# Special points and the fcc map of diffuse maxima

**Student:** My exercise has a model fcc alloy with the composition Ni₄Mo. It states two premises: the diffuse maxima sit at $(1\,\tfrac12\,0)$, and the long-range order is D1a. D1a is built from waves at $(\tfrac45\,\tfrac25\,0)$. Those premises contradict each other.

**Lecturer:** Let us find where the maxima must lie, and then test the contradiction. First the conventions. Let $p_i=1$ if site $i$ holds Mo and $p_i=0$ if it holds Ni, with mean $c$. At fixed composition the configurational energy is, up to a constant,

$$E=\tfrac12\sum_{i\ne j}V(\mathbf R_i-\mathbf R_j)\,p_ip_j,\qquad V=V_{AA}+V_{BB}-2V_{AB}.$$

Here $V_{AA}$, $V_{BB}$ and $V_{AB}$ are the pair energies. We keep $V_1>0$ for the 12 first neighbours and $V_2$, of either sign, for the 6 second neighbours. Positive $V_1$ favours unlike first neighbours. Wavevectors are $\mathbf k=(2\pi/a)(h_1,h_2,h_3)$, with $a$ the cubic lattice parameter, and

$$V(\mathbf k)=\sum_{\mathbf R\neq0}V(\mathbf R)\cos(\mathbf k\cdot\mathbf R).$$

**Student:** And the scattering? A diffuse maximum is a maximum of $\alpha(\mathbf k)$, the transform of the short-range order parameters.

**Lecturer:** Take the disordered state in mean field and keep quadratic fluctuations. The ideal mixing entropy contributes the curvature $k_BT/[c(1-c)]$ per site. With $\delta_{\mathbf k}=\sum_i(p_i-c)e^{-i\mathbf k\cdot\mathbf R_i}$ and $N$ sites,

$$\Delta F=\frac1{2N}\sum_{\mathbf k}\left[V(\mathbf k)+\frac{k_BT}{c(1-c)}\right]|\delta_{\mathbf k}|^2 .$$

A Gaussian average gives $\langle|\delta_{\mathbf k}|^2\rangle=Nk_BT/[\dots]$, with the same bracket. Dividing by $Nc(1-c)$,

$$\alpha(\mathbf k)=\frac{1}{1+c(1-c)V(\mathbf k)/k_BT}.$$

The premise is that the denominator is positive for every $\mathbf k$. Then $\alpha$ falls as $V(\mathbf k)$ rises, so the maxima of $\alpha$ are the minima of $V(\mathbf k)$.

## First derivation: symmetry, then every stationary point

**Student:** You will now tell me that symmetry picks the minima.

**Lecturer:** Symmetry supplies candidates. $V(\mathbf k)$ is unchanged by every cubic operation $S$ and by every reciprocal lattice vector $\mathbf G$. In our units the components of $\mathbf G$ are all even or all odd. Suppose $S\mathbf k=\mathbf k+\mathbf G$. Then the gradient $\mathbf g$ at $\mathbf k$ obeys $\mathbf g=S\mathbf g$. If the operations of this kind leave no nonzero vector fixed, $\mathbf g=0$. Such a $\mathbf k$ is a special point, or Lifshitz point.

**Student:** For $\Gamma=(000)$, $X=(100)$ and $L=(\tfrac12\tfrac12\tfrac12)$ inversion does it: $-\mathbf k$ differs from $\mathbf k$ by $(000)$, $(200)$ or $(111)$, so $\mathbf g=-\mathbf g$. But $W=(1\,\tfrac12\,0)$ differs from $-W$ by $(2\,1\,0)$, which mixes parities. Your argument fails there.

**Lecturer:** Inversion fails there, so use other operations. Reversing $h_1$ shifts $W$ by $(\bar2\,0\,0)$, which gives $g_1=0$. Reversing $h_3$ leaves $W$ in place, which gives $g_3=0$. The operation $(h_1,h_2,h_3)\to(h_3,-h_2,h_1)$ sends $W$ to $(0\,\bar{\tfrac12}\,1)$, a shift by $(\bar1\,\bar1\,1)$. That gives $g_2=-g_2=0$.

**Student:** Fine, four stationary points. Stationary does not mean lowest, and there may be others.

**Lecturer:** So we find them all. Put $x_i=\cos\pi h_i$. Summing over the two shells,

$$V(\mathbf k)=4V_1(x_1x_2+x_2x_3+x_3x_1)+4V_2(x_1^2+x_2^2+x_3^2)-6V_2 .$$

Insert the special points:

| point | $(x_1,x_2,x_3)$ | $V(\mathbf k)$ |
|---|---|---|
| $\Gamma$ | $(1,1,1)$ | $12V_1+6V_2$ |
| $X$ | $(-1,1,1)$ | $-4V_1+6V_2$ |
| $W$ | $(-1,0,1)$ | $-4V_1+2V_2$ |
| $L$ | $(0,0,0)$ | $-6V_2$ |

The first derivative is

$$\frac{\partial V}{\partial h_1}=-4\pi\sin(\pi h_1)\,\big[V_1(x_2+x_3)+2V_2x_1\big],$$

and the other two follow by permutation. For each component, either the sine vanishes, so $x_i=\pm1$, or the bracket vanishes. Write $r=V_2/V_1$ and take $r\ne0,\tfrac12$ for now. Count the components with vanishing sine.

*Three.* All $x_i=\pm1$. These are $\Gamma$ and $X$, up to equivalence.

*Two.* Let $x_2,x_3=\pm1$. If they are opposite, the remaining bracket gives $x_1=0$, which is $W$. If they are equal, a shift by $(111)$ reverses all three cosines, so take both as $+1$. Then $x_1=-1/r$, which needs $|r|>1$, and

$$V/V_1=4+2r-4/r .$$

*One.* Take $x_3=1$ by the same shift. The two brackets give $x_2+1+2rx_1=0$ and $x_1+1+2rx_2=0$. Subtracting them gives $x_1=x_2$, hence $x_1=x_2=-1/(1+2r)$; at $r=-\tfrac12$ there is no solution. A cosine strictly between $-1$ and $1$ needs $r>0$ or $r<-1$. Then

$$V/V_1=-2r-\frac{4}{1+2r}.$$

*None.* All three brackets vanish. This is a homogeneous linear system with determinant $2(r+1)(2r-1)^2$. For $r\neq-1$ the solution is $x_1=x_2=x_3=0$, which is $L$. For $r=-1$ it is the line $x_1=x_2=x_3$, on which $V/V_1=6$.

**Student:** So there are extra stationary points, and one of them might win.

**Lecturer:** Compare each with the lowest special point. Since $V$ is smooth and periodic, its minimum is on our list.

For $r<0$, the table puts $X$ below $\Gamma$, $W$ and $L$. The extra points need $r\le-1$. Their heights above $X$, in units of $V_1$, are $8-4r-4/r$ and $4-8r-4/(1+2r)$, both positive because $r$ and $1+2r$ are negative. The line at $r=-1$ has $V/V_1=6$, while $X$ has $-10$.

For $0<r<\tfrac12$, $W$ lies below $X$ by $4r$, below $L$ by $4-8r$ and below $\Gamma$ by $16+4r$. One extra kind exists here, and its height above $W$ is

$$-2r-\frac4{1+2r}-(-4+2r)=\frac{4r(1-2r)}{1+2r}>0 .$$

For $r>\tfrac12$, $L$ lies below $W$ by $8r-4$, below $X$ by $12r-4$ and below $\Gamma$ by $12+12r$. The extra point with one vanishing sine lies above $L$ by

$$\frac{4(2r-1)(r+1)}{1+2r}>0,$$

and the one that appears for $r>1$ lies above $L$ by $4+8r-4/r>0$.

**Student:** You skipped $r=0$ and $r=\tfrac12$, where the change happens.

**Lecturer:** The second-shell cosine sum lies between $-6$ and $6$. A change $\Delta r$ therefore moves $V/V_1$ by at most $6|\Delta r|$ at every $\mathbf k$, and the minimum value is continuous in $r$. At $r=0$ it is $-4V_1$. On the line $(1\,h\,0)$ we have $x_1=-1$ and $x_3=1$, so

$$x_1x_2+x_2x_3+x_3x_1=-x_2+x_2-1=-1$$

for every $h$. The whole line is degenerate at the minimum. At $r=\tfrac12$, $W$ and $L$ share the minimum $-3V_1$. The map is:

| range | maxima of $\alpha(\mathbf k)$ |
|---|---|
| $V_2/V_1<0$ | $(100)$ |
| $0<V_2/V_1<\tfrac12$ | $(1\,\tfrac12\,0)$ |
| $V_2/V_1>\tfrac12$ | $(\tfrac12\tfrac12\tfrac12)$ |

## Second derivation: squares on tetrahedra and octahedra

**Student:** That was a long list of cases. Convince me without derivatives.

**Lecturer:** Then forget the list and look at clusters of sites. Let $C_1$ and $C_2$ be the sums of $\cos(\mathbf k\cdot\mathbf R)$ over the 12 first and 6 second neighbours, so $V(\mathbf k)=V_1C_1+V_2C_2$. Add the phase factors $e^{i\mathbf k\cdot\mathbf r}$ over the four corners of a nearest-neighbour tetrahedron, and call the sum $T$. Add them over the six corners of an octahedron, and call that sum $O$.

**Student:** And squaring them counts pairs.

**Lecturer:** Yes. The tetrahedron has six edges, one along each of the six first-neighbour directions. Opposite neighbours have equal cosines, so the edges sum to $C_1/2$. The octahedron has twelve edges, two along each of these directions, and three diagonals, which are second-neighbour vectors. Therefore

$$|T|^2=4+C_1,\qquad |O|^2=6+2C_1+C_2 .$$

Solve for $C_1$ and $C_2$ and insert them:

$$V(\mathbf k)=-4V_1+2V_2+(V_1-2V_2)\,|T|^2+V_2\,|O|^2 .$$

**Student:** For $0<V_2<V_1/2$ both coefficients are positive, so $V(\mathbf k)\ge-4V_1+2V_2$. But is there a wave with $T=0$ and $O=0$ together?

**Lecturer:** Put the tetrahedron corners at the origin and at $(a/2)(110)$, $(a/2)(101)$ and $(a/2)(011)$. Then $T=0$ reads

$$1+e^{i\pi(h_1+h_2)}+e^{i\pi(h_1+h_3)}+e^{i\pi(h_2+h_3)}=0 .$$

Four unit complex numbers that sum to zero form two opposite pairs. If two of them have a nonzero sum, that sum fixes the two numbers, so the other two must be their negatives. If their sum is zero, the pairs are there already.

Let the partner of $1$ be $e^{i\pi(h_1+h_2)}$. Then $h_1+h_2$ is odd. The other pair makes $h_1-h_2$ odd. So $h_1$ and $h_2$ are integers of opposite parity, and $h_3$ is free. The other choices of partner permute the components. Thus $T=0$ describes the lines $(1\,h\,0)$ and their equivalents.

With the octahedron centred at the origin, $O=2(\cos\pi h_1+\cos\pi h_2+\cos\pi h_3)$. On our line the two integer components cancel, leaving $2\cos\pi h$. It vanishes for half-odd $h$. The minima are the $W$ points, and there are no others.

**Student:** If $V_2$ is negative, one coefficient has the wrong sign.

**Lecturer:** Then use separate bounds. From $|T|^2\ge0$ we have $C_1\ge-4$, and six cosines give $C_2\le6$. For $V_2<0$,

$$V(\mathbf k)=V_1C_1+V_2C_2\ge-4V_1+6V_2 .$$

Equality needs all $h_i$ to be integers, from $C_2=6$, and two of them to have opposite parity, from $T=0$. Those are the $X$ points.

**Student:** And for $V_2>V_1/2$?

**Lecturer:** Eliminate $C_1$ through the octahedron:

$$V(\mathbf k)=\tfrac12V_1|O|^2-3V_1+\left(V_2-\tfrac12V_1\right)C_2\ \ge\ -6V_2,$$

because $|O|^2\ge0$ and $C_2\ge-6$. Equality needs every $h_i$ to be half-odd, which also makes $O=0$. Those are the $L$ points.

**Student:** The boundaries should now be visible at once.

**Lecturer:** They are. At $V_2=0$ the square $|T|^2$ remains, and the minimum fills the lines $(1\,h\,0)$ and their equivalents. At $V_2=V_1/2$ only $|O|^2$ remains:

$$V(\mathbf k)=\tfrac12V_1|O|^2-3V_1 .$$

The minimum fills the surface $\cos\pi h_1+\cos\pi h_2+\cos\pi h_3=0$, which contains both $W$ and $L$.

The plot below shows $V(\mathbf k)/V_1$ at $X$, $W$ and $L$ against $V_2/V_1$, for $V_1>0$. The lowest line gives the position of the diffuse maxima: it passes from $X$ to $W$ at $V_2=0$ and from $W$ to $L$ at $V_2=V_1/2$.

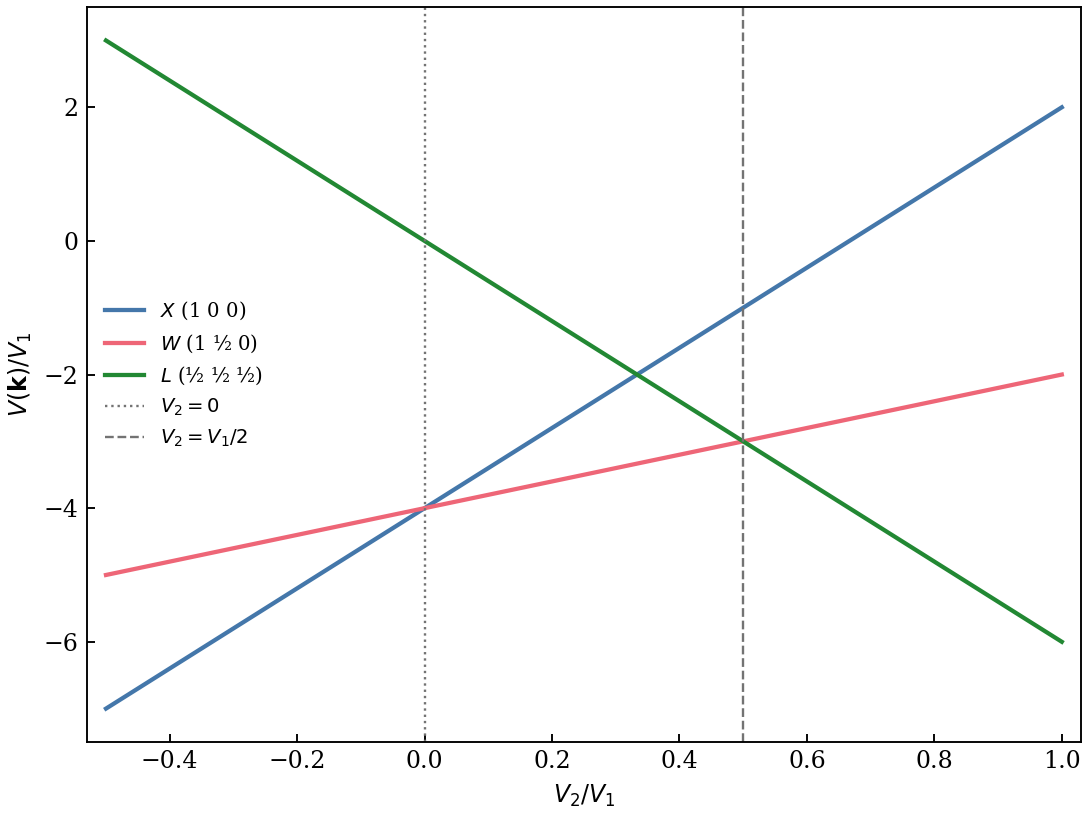

## Back to D1a

**Student:** My objection stands. Ordering at $(\tfrac45\tfrac25\,0)$ should produce a maximum at $(\tfrac45\tfrac25\,0)$.

**Lecturer:** Evaluate $V$ there. With $x_1=\cos(4\pi/5)$, $x_2=\cos(2\pi/5)$ and $x_3=1$,

$$V(\tfrac45\tfrac25\,0)=-3V_1+V_2 .$$

This exceeds the value at $W$ by $V_1-V_2$, which is positive in the window $0<V_2<V_1/2$. The point is not even stationary there:

$$\frac{\partial V}{\partial h_1}=-8\pi\sin\frac{4\pi}5\cos\frac{\pi}5\left(V_1\cos\frac{\pi}5-V_2\right)\ne0,$$

since $\cos(\pi/5)>\cos(\pi/3)=\tfrac12$.

**Student:** Give me numbers.

**Lecturer:** For the model assume $V_1=$ 100 meV, $V_2=$ 25 meV and a temperature of 1200 K, with $c=\tfrac15$. The formula for $\alpha$ gives:

| point | $V(\mathbf k)$ in meV | $\alpha(\mathbf k)$ |
|---|---|---|
| $(100)$ | −250 | 1.63 |
| $(1\,\tfrac12\,0)$ | −350 | 2.18 |
| $(\tfrac12\tfrac12\tfrac12)$ | −150 | 1.30 |
| $(\tfrac45\tfrac25\,0)$ | −275 | 1.74 |

**Student:** Then $W$ wins, and the alloy should order with $W$ waves.

**Lecturer:** That step does not follow. Diffuse scattering here measures small fluctuations, one wave at a time. Full order needs every $p_i$ to be 0 or 1 at the given composition, and that ties several waves together. Write the sites as $(a/2)(n_1,n_2,n_3)$ with $n_1+n_2+n_3$ even, and compare two structures:

- D0₂₂, with Mo where $2n_1+n_2$ is a multiple of 4. Its composition is $c=\tfrac14$, and its waves are at $W$ and $X$, besides the mean.
- D1a, with Mo where $2n_1+n_2$ is a multiple of 5. Its composition is $c=\tfrac15$, and its waves are at $(\tfrac45\tfrac25\,0)$ and equivalents, besides the mean.

**Student:** Count the Mo–Mo pairs, then. A first-neighbour step changes $2n_1+n_2$ by $\pm1$, $\pm2$ or $\pm3$, so neither structure has first-neighbour pairs. Second-neighbour steps change it by $\pm4$, $\pm2$ or 0.

**Lecturer:** So each Mo has four Mo second neighbours in D0₂₂ and two in D1a. Each pair counts once, so the energies per site are

$$E_{\mathrm{D0_{22}}}=\tfrac12\cdot\tfrac14\cdot4V_2=\tfrac12V_2,\qquad E_{\mathrm{D1a}}=\tfrac12\cdot\tfrac15\cdot2V_2=\tfrac15V_2 .$$

To reach $c=\tfrac15$ with D0₂₂, put $\tfrac45$ of the sites in D0₂₂ and the rest in pure Ni, whose energy is zero in this convention. Without interface energy the mixture costs $\tfrac25V_2$ per site. For our parameters that is 10.0 meV, against 5.00 meV for D1a.

**Student:** So for $0<V_2<V_1/2$ D1a beats that mixture, although $V(\mathbf k)$ is higher at its waves than at $W$.

**Lecturer:** Yes. The two premises of your exercise are compatible in this comparison. We have not compared D1a with every other arrangement, so this does not prove that it is the ground state.

## What each route assumes

**Student:** What did each derivation use?

**Lecturer:** Both use $V_1>0$, pair interactions in the first two fcc shells, and the mean-field link in which $\alpha$ falls as $V(\mathbf k)$ rises.

The first route also uses calculus. Its symmetry step needs a differentiable $V(\mathbf k)$ with the full cubic and reciprocal-lattice symmetry, and it holds for pair interactions of any finite range. Its ranking of the points needs the two-shell formula, because it solves for all stationary points of that formula.

The second route needs no derivative and no list of stationary points. It assumes that the interaction can be written through tetrahedron and octahedron squares and bounded cosine sums, with coefficients of the right sign. The two shells allow this in each range of $V_2/V_1$, and the equality conditions then give every minimum.